# Read noise from miscounted electrons: comments in the margin

**The rule under comment.** A pixel reading with Gaussian read noise $s$ (in electrons rms) and no offset is rounded to the nearest integer. The assigned electron number is wrong with probability

$$E(s)=\operatorname{erfc}\!\left(\frac{1}{2\sqrt2\,s}\right)\quad (n\ge 1),\qquad \tfrac12E(s)\quad (n=0,\ \text{negative results set to zero}).$$

**The problem.** A scientific CMOS pixel is read in 20000 independent dark frames, each holding zero electrons. The conversion from signal to electrons is known, but the zero level may be displaced. Before any clipping, 1104 readings round to 1 or more and 821 round to −1 or less. These counts are made up for the exercise. Find the read noise, the displacement of the zero level, and the misassignment rates after that displacement is subtracted, all with standard errors.

## "Wrong with probability E": where does n go?

Write a reading as $x=n+b+sg$, where $g$ is a standard normal variable and $b$ is the displacement in electrons. Rounding returns $n$ when $|b+sg|<\tfrac12$. The number $n$ has dropped out. With

$$Q(z)=\tfrac12\operatorname{erfc}(z/\sqrt2),\qquad \varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad Q'(z)=-\varphi(z),$$

the probabilities of rounding too high and too low are

$$p_+=Q(z_+),\quad z_+=\frac{1/2-b}{s};\qquad p_-=Q(z_-),\quad z_-=\frac{1/2+b}{s}.$$

At $b=0$ their sum is $2Q(1/(2s))=E(s)$.

## "Half of that for zero": why does clipping spare only n = 0?

Clipping turns every negative integer into 0. If the true number is 0, this repairs all the low errors and leaves $p_+$, which is $E/2$ at $b=0$. If the true number is 1 or more, a result moved from −1 to 0 is still wrong, so the rate stays $p_++p_-$.

## "Solve for the noise": two tails, two unknowns

The observed fractions are $p_+=$ 0.05520 and $p_-=$ 0.04105. Inverting $Q$ gives $z_+=$ 1.596 and $z_-=$ 1.739. In the sum $z_++z_-$ the displacement cancels, and in the difference the threshold cancels:

$$s=\frac{1}{z_++z_-},\qquad b=\frac{z_--z_+}{2(z_++z_-)}.$$

Hence $s=$ 0.2998 electrons rms and $b=$ 0.0213 electrons.

A positive solution for $s$ requires $z_+>-z_-$. Since $Q$ decreases and $Q(-z_-)=1-p_-$, this is the condition $p_++p_-<1$. Every pair of nonzero fractions that meets it is fitted exactly, so these two counts cannot test the Gaussian assumption.

## "Use the clipped frames": what is lost?

Clipped dark frames retain $p_+$ but merge the low tail with the correct zeros. They fix $z_+$ alone. Setting $b=0$ in that case returns

$$s_{\rm clip}=\frac{1}{2z_+}=\frac{s}{1-2b},$$

here 0.3132 electrons rms. The displacement has been booked as noise.

## "Propagate the errors": the two counts are not independent

A frame that rounds high cannot also round low. To include this correlation, take any inferred quantity $q$ whose first-order change is $dq=a_+\,dp_++a_-\,dp_-$. Each frame then contributes $a_+$ with probability $p_+$, $a_-$ with probability $p_-$, and 0 otherwise. The variance of the mean over $N$ independent frames is

$$\sigma_q^2=\frac{a_+^2p_++a_-^2p_--(a_+p_++a_-p_-)^2}{N}.$$

The weights follow from $dz_\pm=-dp_\pm/\varphi_\pm$, with $\varphi_\pm=\varphi(z_\pm)$. For the noise,

$$ds=-s^2(dz_++dz_-)=s^2\left(\frac{dp_+}{\varphi_+}+\frac{dp_-}{\varphi_-}\right).$$

For the displacement, differentiate $b=\tfrac12-sz_+$ and use $sz_+=\tfrac12-b$:

$$db=s\left[\left(\tfrac12+b\right)\frac{dp_+}{\varphi_+}-\left(\tfrac12-b\right)\frac{dp_-}{\varphi_-}\right].$$

Inserting these weights, with the observed fractions in place of the true probabilities, gives

| Quantity | Value (electrons) | Standard error (electrons) |
|---|---:|---:|
| read noise $s$ | 0.2998 | 0.0019 |
| displacement $b$ | 0.0213 | 0.0033 |

The displacement exceeds three of its standard errors. Both errors scale as $1/\sqrt N$ at fixed fractions, so halving them takes four times as many frames.

## "Subtract the offset": how much does it help?

For $n\ge1$ the uncorrected rate is $p_++p_-=$ 0.0963. As a function of $b$ it is even, so its linear term vanishes. Its second derivative at $b=0$ is $\varphi_0/s^3$, where $\varphi_0=\varphi(1/(2s))$. Therefore

$$p_++p_-=E(s)+\frac{\varphi_0}{2s^3}\,b^2+O(b^4).$$

The quadratic term is 8.4 × 10⁻⁴, and the full difference $p_++p_--E(s)$ is 8.4 × 10⁻⁴.

For $n=0$ with clipping the rate is $p_+$, whose expansion about $b=0$ has the first-order term $\varphi_0b/s$. Without correction it is 0.0552. With exact correction it becomes $E(s)/2=$ 0.0477.

For $n\ge1$ the misassignment rate has a flat minimum at $b=0$, whereas for $n=0$ with clipping it climbs steadily through that point. Both rates are plotted against the displacement $b$, with the read noise held at $s=$ 0.2998 electrons rms. The vertical line marks the inferred displacement of 0.0213 electrons.

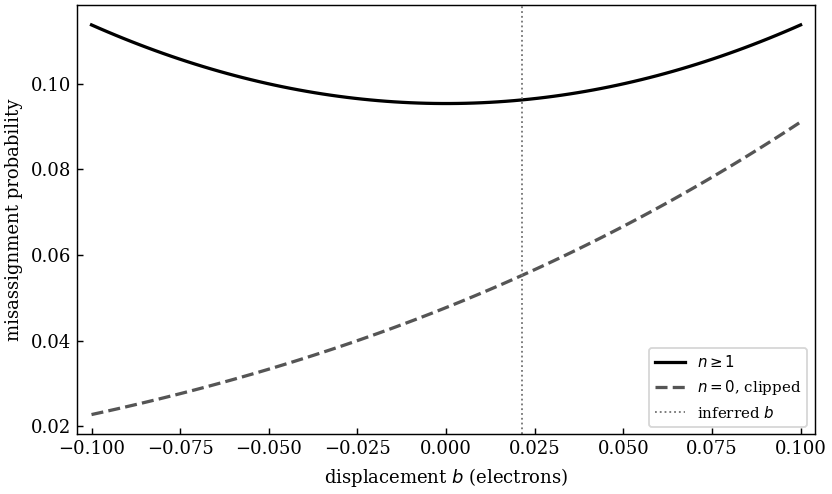

## "Quote the rate": half the rate does not have half the error

For $n\ge1$, a small error in the subtracted displacement enters at second order. To first order the uncertainty comes from $s$:

$$\sigma_E=\left|\frac{dE}{ds}\right|\sigma_s=\frac{\varphi_0}{s^2}\,\sigma_s.$$

For $n=0$ the subtraction error matters at first order. Let $\delta s$ and $\delta b$ be the inferred minus the true values. After subtraction the zero level is displaced by $-\delta b$, so the true clipped rate is $Q((1/2+\delta b)/s)$, while the quoted one is $Q(1/(2(s+\delta s)))$. Their difference, true minus quoted, is

$$-\frac{\varphi_0}{s}\left(\delta b+\frac{\delta s}{2s}\right).$$

Adding the weights found above, the bracket has

$$a_+=\frac{s(1+b)}{\varphi_+},\qquad a_-=\frac{s\,b}{\varphi_-}.$$

The variance formula gives its standard deviation, and the factor $\varphi_0/s$ converts that into the error of the rate. The correlation between $\delta s$ and $\delta b$ is thereby included.

| True number, after subtraction | Misassignment probability | Standard error |
|---|---:|---:|
| $n\ge1$ | 0.0954 | 0.0021 |
| $n=0$, clipped | 0.0477 | 0.0015 |

The second error is larger than half the first, because the position of the zero level decides how much of the upper tail crosses the threshold.

## "Check the answer"

The counts were composed around a read noise of 0.30 electron rms and a displacement of 0.02 electron. Both inferred values lie within one standard error of these. The answer rests on Gaussian noise of the same width in every frame, a known conversion to electrons, empty dark frames, and first-order propagation of the counting errors. Its use for $n\ge1$ also requires that $s$ and $b$ do not depend on $n$.